## Statement

**Circuit and conventions.** A thyristor clamp connects a pin to ground. The pin is fed from a constant supply voltage $V_s>0$ through a series resistance $R_s\ge 0$ and a series inductance $L>0$. The clamp is the only path from the pin to ground. Its current $I$ counts positive from pin to ground, and $t=0$ marks the end of the electrostatic discharge.

**Premises on the clamp.** The pin voltage is a continuous, piecewise continuously differentiable function $V(I)$ of the instantaneous current, with three branches:

1. Off-branch, $0\le I\le I_t$: $V$ rises strictly from $V(0)=0$ to the trigger voltage $V_t$.
2. Connecting branch, $I_t\le I\le I_h$: $V$ falls from $V_t$ to the holding voltage $V_h$, with slope at least as steep as the load line, $-dV/dI\ge R_s$.
3. On-branch, $I\ge I_h$: $V$ rises strictly from $V_h$ and grows without bound.

The clamp is called on while $I\ge I_h$. It releases if its current falls below $I_h$ and settles on the off-branch.

**Load-line criterion.** A clamp that carries $I_0\ge I_h$ at $t=0$ releases if and only if

$$V_s<V_h+R_sI_h .$$

For a stiff supply, $R_s=0$, the criterion becomes

$$V_h>V_s .$$

**Stack of $N$ cells.** For $N$ identical cells in series, each with holding point $(v_h,I_h)$, the criterion is

$$N v_h+R_sI_h>V_s .$$

## Proof

### Step 1: Circuit equation

Kirchhoff's voltage law around the loop gives $V_s=R_sI+L\,dI/dt+V(I)$. With

$$g(I)=V(I)+R_sI$$

this becomes

$$L\frac{dI}{dt}=V_s-g(I).$$

A steady state therefore satisfies $g(I)=V_s$, which is the intersection of the clamp characteristic with the load line $V=V_s-R_sI$. The current falls where $g>V_s$ and rises where $g<V_s$. Since $g$ is continuous and piecewise continuously differentiable, it is locally Lipschitz. Solutions are then unique, and no solution can cross a steady state.

### Step 2: The smallest voltage demand above the trigger current

On the connecting branch $dg/dI=dV/dI+R_s\le 0$ by premise 2, so $g$ does not increase up to $I_h$. On the on-branch $V$ rises strictly and $R_sI$ does not fall, so $g$ rises strictly. Hence

$$\min_{I\ge I_t} g(I)=g(I_h)=V_h+R_sI_h .$$

### Step 3: The criterion is sufficient

Let $\delta=V_h+R_sI_h-V_s>0$. On the on-branch $g(I)\ge V_s+\delta$, so

$$L\frac{dI}{dt}\le-\delta .$$

Integration from $I_0$ down to $I_h$ shows that the current reaches $I_h$ after a time

$$t_h\le\frac{L(I_0-I_h)}{\delta}.$$

At $I_h$ the derivative is still negative, so the current passes below $I_h$.

On the off-branch $g$ rises strictly from $g(0)=0<V_s$ to $g(I_t)\ge g(I_h)>V_s$. It therefore equals $V_s$ at one current $I_\text{off}$ with $0<I_\text{off}<I_t$. For every $I>I_\text{off}$ we have $g(I)>V_s$: on the off-branch because $g$ rises, and above $I_t$ by Step 2. The current thus keeps falling but cannot cross $I_\text{off}$, so it has a limit. At that limit $g=V_s$, since otherwise $dI/dt$ would tend to a negative constant and the current would fall without bound. The limit is $I_\text{off}$, and the clamp has released.

### Step 4: The criterion is necessary

Let $V_s\ge V_h+R_sI_h$. On the on-branch $g$ rises strictly and without bound from $g(I_h)\le V_s$, so there is one current $I_\text{on}\ge I_h$ with $g(I_\text{on})=V_s$. If $I_0\ge I_\text{on}$, the solution cannot cross $I_\text{on}$ and stays at or above it. If $I_h\le I_0<I_\text{on}$, then $g<V_s$ and the current rises towards $I_\text{on}$. In both cases $I\ge I_h$ at all later times, so the clamp stays on.

### Step 5: Stiff supply

For $R_s=0$ the slope condition in premise 2 reads $-dV/dI\ge0$, which holds because $V$ falls on that branch. Steps 1 to 4 apply unchanged, and the criterion reduces to $V_s<V_h$.

### Step 6: Series stack

The cells of a stack carry the same current, and each has the voltage $v(I)$. The stack voltage is $V(I)=Nv(I)$, so $V_h=Nv_h$ while $I_h$ is unchanged. The slope condition becomes $-N\,dv/dI\ge R_s$. Substitution in the criterion gives $Nv_h+R_sI_h>V_s$. For $V_s>R_sI_h$ the smallest whole number that satisfies this strict inequality is

$$N_\text{min}=\left\lfloor\frac{V_s-R_sI_h}{v_h}\right\rfloor+1 .$$

This completes the proof. $\blacksquare$

## Why the slope condition is needed

Suppose that $R_s>0$ and that the connecting branch ends in a rounded minimum,

$$V(I)=V_h+\frac a2(I-I_h)^2,\qquad I_h-\frac{R_s}{a}\le I\le I_h,$$

with $a>0$ and $I_h-R_s/a\ge I_t$. Its slope vanishes at $I_h$, so premise 2 is violated there. Setting $dg/dI=a(I-I_h)+R_s=0$ gives $I_m=I_h-R_s/a$, and

$$g(I_m)=V_h+R_sI_h-\frac{R_s^2}{2a}.$$

For a supply voltage between $g(I_m)$ and $V_h+R_sI_h$, the equation $g=V_s$ has a root between $I_m$ and $I_h$. Above this root $g>V_s$, so a current that starts on the on-branch falls towards the root and cannot cross it. The clamp does not reach the off-branch, although $V_s<V_h+R_sI_h$.

A condition that needs no slope premise is $V_s<V_h$. For $I\ge I_t$ both $V\ge V_h$ and $R_sI\ge0$ hold, so $g(I)\ge V_h>V_s$. The argument of Step 3 then applies with $\delta$ replaced by $V_h-V_s$, and the clamp releases for any $R_s\ge0$.

## Illustration: stacked clamp on a 24 V industrial pin

The supply may exceed its nominal 24 V by 10 percent, so the design value is $V_s=$ 26.4 V. The model cell has straight branches with these assumed parameters:

- trigger point: 12 V at 2 mA
- holding point: $v_h=$ 6.5 V at $I_h=$ 50 mA
- on-branch slope: $r=$ 1 Ω

The feed has an assumed resistance $R_s=$ 20 Ω and an assumed inductance $L=$ 10⁻⁶ H.

**Number of cells with the series resistance.** The quotient $(V_s-R_sI_h)/v_h$ is 3.91, so $N_\text{min}=$ 4. For this stack $Nv_h+R_sI_h$ is 27 V, which exceeds $V_s$ by $\delta=$ 0.600 V. The connecting branch of the stack falls with a slope of magnitude 458 Ω, which is larger than $R_s$, so premise 2 holds. The clamp releases and settles at $I_\text{off}=$ 1.10 mA.

**Time to leave the on-branch.** Let the discharge leave a current $I_0=$ 2 A. With $\rho=R_s+Nr$, the circuit equation on the straight on-branch is

$$L\frac{dI}{dt}=-\delta-\rho(I-I_h).$$

Separating variables and integrating from $I_0$ to $I_h$ gives

$$t_h=\frac L\rho\ln\!\left(1+\frac{\rho(I_0-I_h)}{\delta}\right).$$

The result is 182 ns, which lies below the general bound $L(I_0-I_h)/\delta=$ 3250 ns.

**The same stack on a stiff supply.** For $R_s=0$ the holding voltage of the 4 cells is 26 V, which is below $V_s$. The clamp stays on, and its current settles at

$$I_\text{on}=I_h+\frac{V_s-Nv_h}{Nr},$$

which is 150 mA. The dissipated power is $V_sI_\text{on}=$ 3.96 W. Release of this stack requires $R_s>(V_s-Nv_h)/I_h=$ 8 Ω.

Both curves of the voltage demand $g(I)=V(I)+R_sI$ have their lowest point at the holding current $I_h$, but only the one for $R_s=$ 20 Ω stays above the supply voltage there. The curve for $R_s=0$ dips below $V_s$ and meets it again on the on-branch at $I_\text{on}$, where the current settles. Both are drawn for the stack of 4 cells, and the horizontal line marks $V_s=$ 26.4 V.

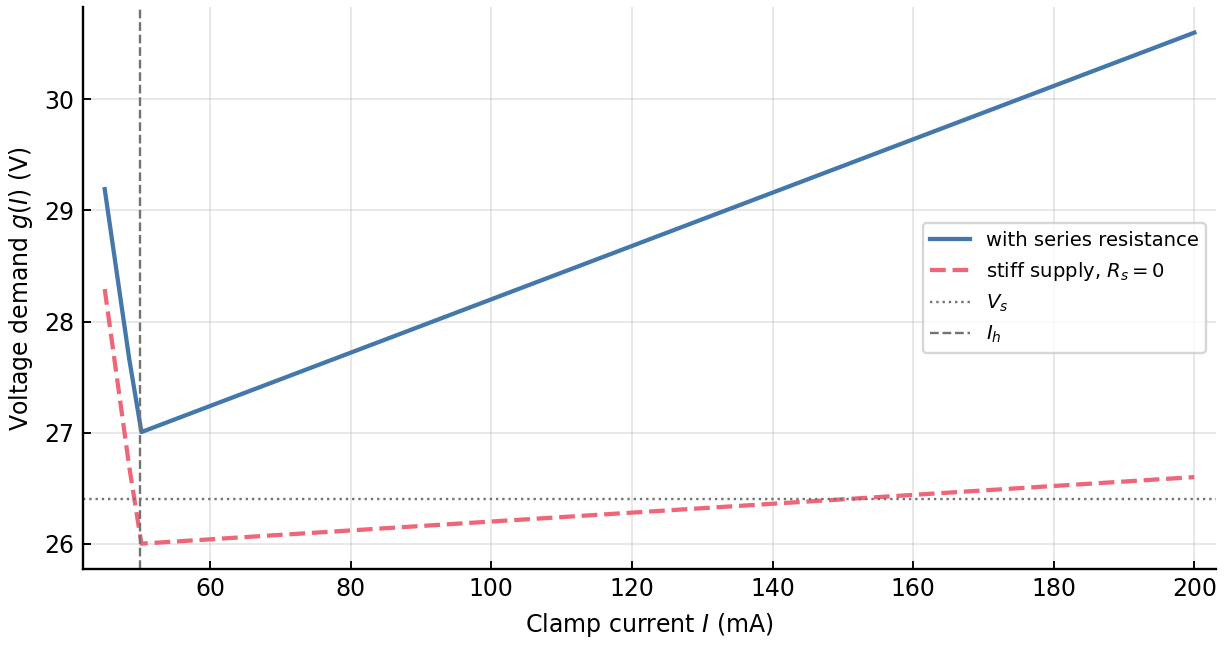

**Number of cells for a stiff supply.** Here $V_s/v_h=$ 4.06, so $N_\text{min}=$ 5. The holding voltage rises to 32.5 V, above $V_s$, and the model clamp releases without series resistance.